How many wafers to inspect in a sampled lot: limits and scaling

Model and dimensionless form

A plasma etch tool finishes one lot of N ≥ 2 wafers in each interval τ. An arcing excursion starts with some lot and lasts until it is detected. While it lasts, each wafer is marked independently with probability q, where 0 < q < 1; we write p = 1 − q. Each lot is selected for inspection independently with probability f, and n of its wafers are scanned. A scan reveals a mark with certainty and gives no false alarm.

A scan takes a time t and the setup of a selected lot a time ht, so h ≥ 0 is the setup cost in wafer-scans. The tool is allotted a fraction u of one inspection station, a capacity of C = u/t wafer-scans per unit time. Spending this capacity on average fixes

f = Cτ/(h + n).  (1)

We take Cτ ≤ h + n until the section on large capacity.

The delay runs from the start of the first affected lot to the end of etching of the first lot in which a mark is found. A selected lot reveals the excursion with probability P = 1 − pⁿ. The number of lots etched during the delay is therefore geometric with mean 1/(fP), and the mean delay is

D = τ/(fP) = F/C,  F = (h + n)/(1 − pⁿ).  (2)

Dimensional analysis allows CD to depend on n, h, q and Cτ. Equation (2) shows that Cτ drops out, so the best n is independent of capacity and production rate. A further variable disappears if we define

g = −ln(1 − q),  x = gn,  a = gh.

Here 1/g is the number of scans that lowers the probability of a miss by a factor e. Then

F = Φ/g,  Φ = (a + x)/(1 − e⁻ˣ).  (3)

The continuous optimum

First let n be any positive real number. Differentiation gives

dΦ/dx = e⁻ˣ(eˣ − 1 − x − a)/(1 − e⁻ˣ)².

The function eˣ − 1 − x rises monotonically from zero to infinity. For h = 0 the derivative is positive throughout, and the smallest admissible sample, n = 1, is best. For h > 0 there is a single minimum, marked by a star, at

exp(x*) − 1 − x* = a,  that is,  g(h + n*) = exp(gn*) − 1.  (4)

Substitution in (3) gives Φ* = exp(x*) = 1 + a + x*, or

F* = 1/g + h + n*.  (5)

The scaled optimum thus depends on the single group a.

Small a: rare marks or cheap setup

For a ≪ 1 put s = √(2a), so that (4) reads x*²/2 + x*³/6 + x*⁴/24 + … = s²/2. Insert x* = s + c₂s² + c₃s³ + …. The terms in s³ give c₂ + 1/6 = 0, and those in s⁴ give c₃ + c₂²/2 + c₂/2 + 1/24 = 0. Hence x* = s − s²/6 + s³/36 + …, and

n* = √(2h/g) − h/3 + O(h√a),
F* = 1/g + √(2h/g) + 2h/3 + O(h√a).  (6)

The sample size follows a square-root law. The leading delay, 1/(gC), contains no setup cost; setup enters as a relative correction √(2a).

Large a: frequent marks or costly setup

For a ≫ 1 put L = ln a and write (4) as x* = L + ln[1 + (1 + x*)/a]. One iteration from x* = L gives

n* = [L + (1 + L)/a + O(L²/a²)]/g,
F* = h + (1 + L)/g + O(L/(ga)).  (7)

The sample size now grows logarithmically with h. A selected lot misses the excursion with probability exp(−x*) = 1/(1 + a + x*), which tends to 1/a. The leading delay, h/C, is the time needed to accumulate the capacity for one setup.

Crossover and width of the minimum

At the optimum the share of capacity spent on setup is σ = h/(h + n*) = a/(a + x*). Since a/x* = x*/2 + x*²/6 + … increases with x*, σ rises monotonically from 0 to 1 with a. Equation (4) gives dx*/da = 1/(a + x*), and ln F* = x* − ln g, so

∂ ln F*/∂ ln h = σ,  ∂ ln F*/∂ ln g = σ − 1.  (8)

We place the crossover at σ = 1/2, where the delay is equally sensitive to both parameters. There n* = h and x* = a, so that eᵃ = 1 + 2a. The positive root is a_c = 1.256, and at fixed h the crossover lies at q_c = 1 − exp(−a_c/h).

At the minimum (d²Φ/dx²)/Φ = 1/(a + x*). To second order in the departure from n*,

F/F* = 1 + g(n − n*)²/[2(h + n*)].  (9)

A relative error ε in n thus lengthens the delay by the fraction ε²x*²/[2(a + x*)]. This tends to ε²s/2 for small a and to ε²L²/(2a) for large a, so the minimum flattens in both limits.

Whole wafers and finite lots

Now restrict n to the integers from 1 to N. From (2),

F(n + 1) − F(n) = qpⁿ(hₙ − h)/[(1 − pⁿ)(1 − pⁿ⁺¹)],

hₙ = (p⁻ⁿ − 1)/q − n = Σₖ₌₁ⁿ (p⁻ᵏ − 1).  (10)

The sum shows that hₙ increases with n and with q. With h₀ = 0, a sample of n < N wafers is therefore best when hₙ₋₁ ≤ h ≤ hₙ, and the whole lot is best when h ≥ h_(N−1). These thresholds cut off the continuous regimes at both ends.

A single wafer is best when h ≤ h₁ = q/p, or equivalently q ≥ q_s = h/(1 + h). In this regime F = (1 + h)/q, which approaches (1 + h)[1 + p + O(p²)] as q → 1.

The whole lot is best for q ≤ q_N, where q_N solves h_(N−1) = h. Expanding (10) for Nq ≪ 1 gives h_(N−1) = [N(N − 1)q/2][1 + (N + 1)q/3 + …]. For h ≪ N its inversion is

q_N = q₀[1 − (N + 1)q₀/3 + …],  q₀ = 2h/[N(N − 1)].  (11)

Below q_N the sample can grow no further, and for Nq ≪ 1

F = [(h + N)/(Nq)][1 + (N − 1)q/2 + …].  (12)

As q → 0 a finite lot thus leaves the delay a factor 1 + h/N above the leading term of (6).

Large capacity

For arbitrary C, equation (1) becomes f = min[1, Cτ/(h + n)], and

D = max[τ, (h + n)/C]/(1 − pⁿ).

Treat n as continuous again, with 1 ≤ n* ≤ N. The first branch decreases with n, and the second has its minimum at n*. The optimum therefore stays at n*, with D ∝ 1/C, up to the crossover capacity C_× = (h + n*)/τ.

Above C_× the optimum lies where the branches meet. Every lot is selected, n = Cτ − h, and D = τ/(1 − exp[−g(Cτ − h)]). For g(Cτ − h) ≫ 1 this is τ(1 + exp[−g(Cτ − h)] + …). At C = (h + N)/τ every wafer is scanned, and the delay reaches its floor τ/(1 − p^N).

Numbers for occasional arcing

Consider a model etch tool with the assumed parameters N = 25, τ = 1800 s, t = 60 s, h = 4, u = 0.05 and q = 0.05. All results below belong to this model. The capacity is C = 3 scans per hour. Since Cτ = 1.50 is less than h + 1, equation (1) applies for every n.

Here a = 0.205, below a_c. Equation (4) gives n* = 11.3, and the two terms of (6) give 11.2. The thresholds on either side of h are 3.40 and 4.16, so the best sample is 11 wafers, with a fraction f = 0.100 of the lots selected.

The mean delay is 11.6 hours, against 33.3 hours for one wafer per selected lot and 13.4 hours for whole lots. The setup share is σ = 0.262, so by (8) the continuous minimum scales locally as h to the power 0.262 and as g to the power −0.738. The crossover capacity is C_× = 30.6 scans per hour.

The table varies the assumed q with the other parameters fixed. Its expansion column uses the two terms of n* in (6) for the first four rows, where a < a_c, and those in (7) for the last two. The delay is that of the best integer n.

| q | a | n* from (4) | n* from expansion | best integer n | D (hours) |
|---|---|---|---|---|---|
| 0.002 | 0.00801 | 61.9 | 61.9 | 25 | 198 |
| 0.02 | 0.0808 | 18.7 | 18.6 | 19 | 24.1 |
| 0.05 | 0.205 | 11.3 | 11.2 | 11 | 11.6 |
| 0.2 | 0.893 | 4.90 | 4.65 | 5 | 4.46 |
| 0.6 | 3.67 | 2.05 | 2.10 | 2 | 2.38 |
| 0.9 | 9.21 | 1.11 | 1.12 | 1 | 1.85 |

Four regimes follow one another as q rises. Whole lots are best up to q_N = 0.0120, which (11) estimates as 0.0118. The square-root side of the optimum extends from there to q_c = 0.270, and the logarithmic side to q_s = 0.800. Above q_s one wafer per selected lot gives the shortest delay.

The thresholds (10) turn the continuous optimum of (4) into a staircase of whole wafers, plotted here against q for h = 4 and N = 25. The best integer n stays at N up to q_N, then follows n* downward in steps and reaches a single wafer at q_s. The two terms of (6) track n* closely at small q and fall increasingly below it near and beyond the crossover q_c.

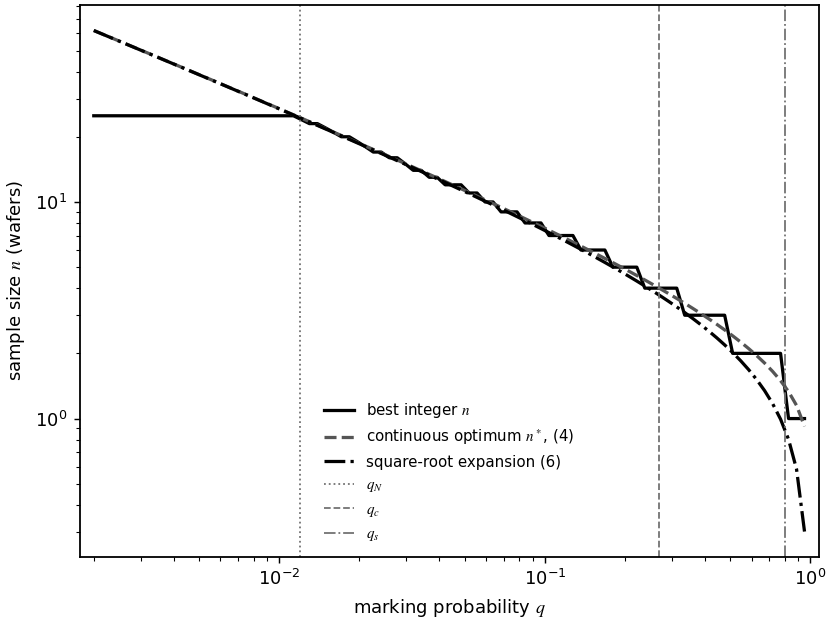

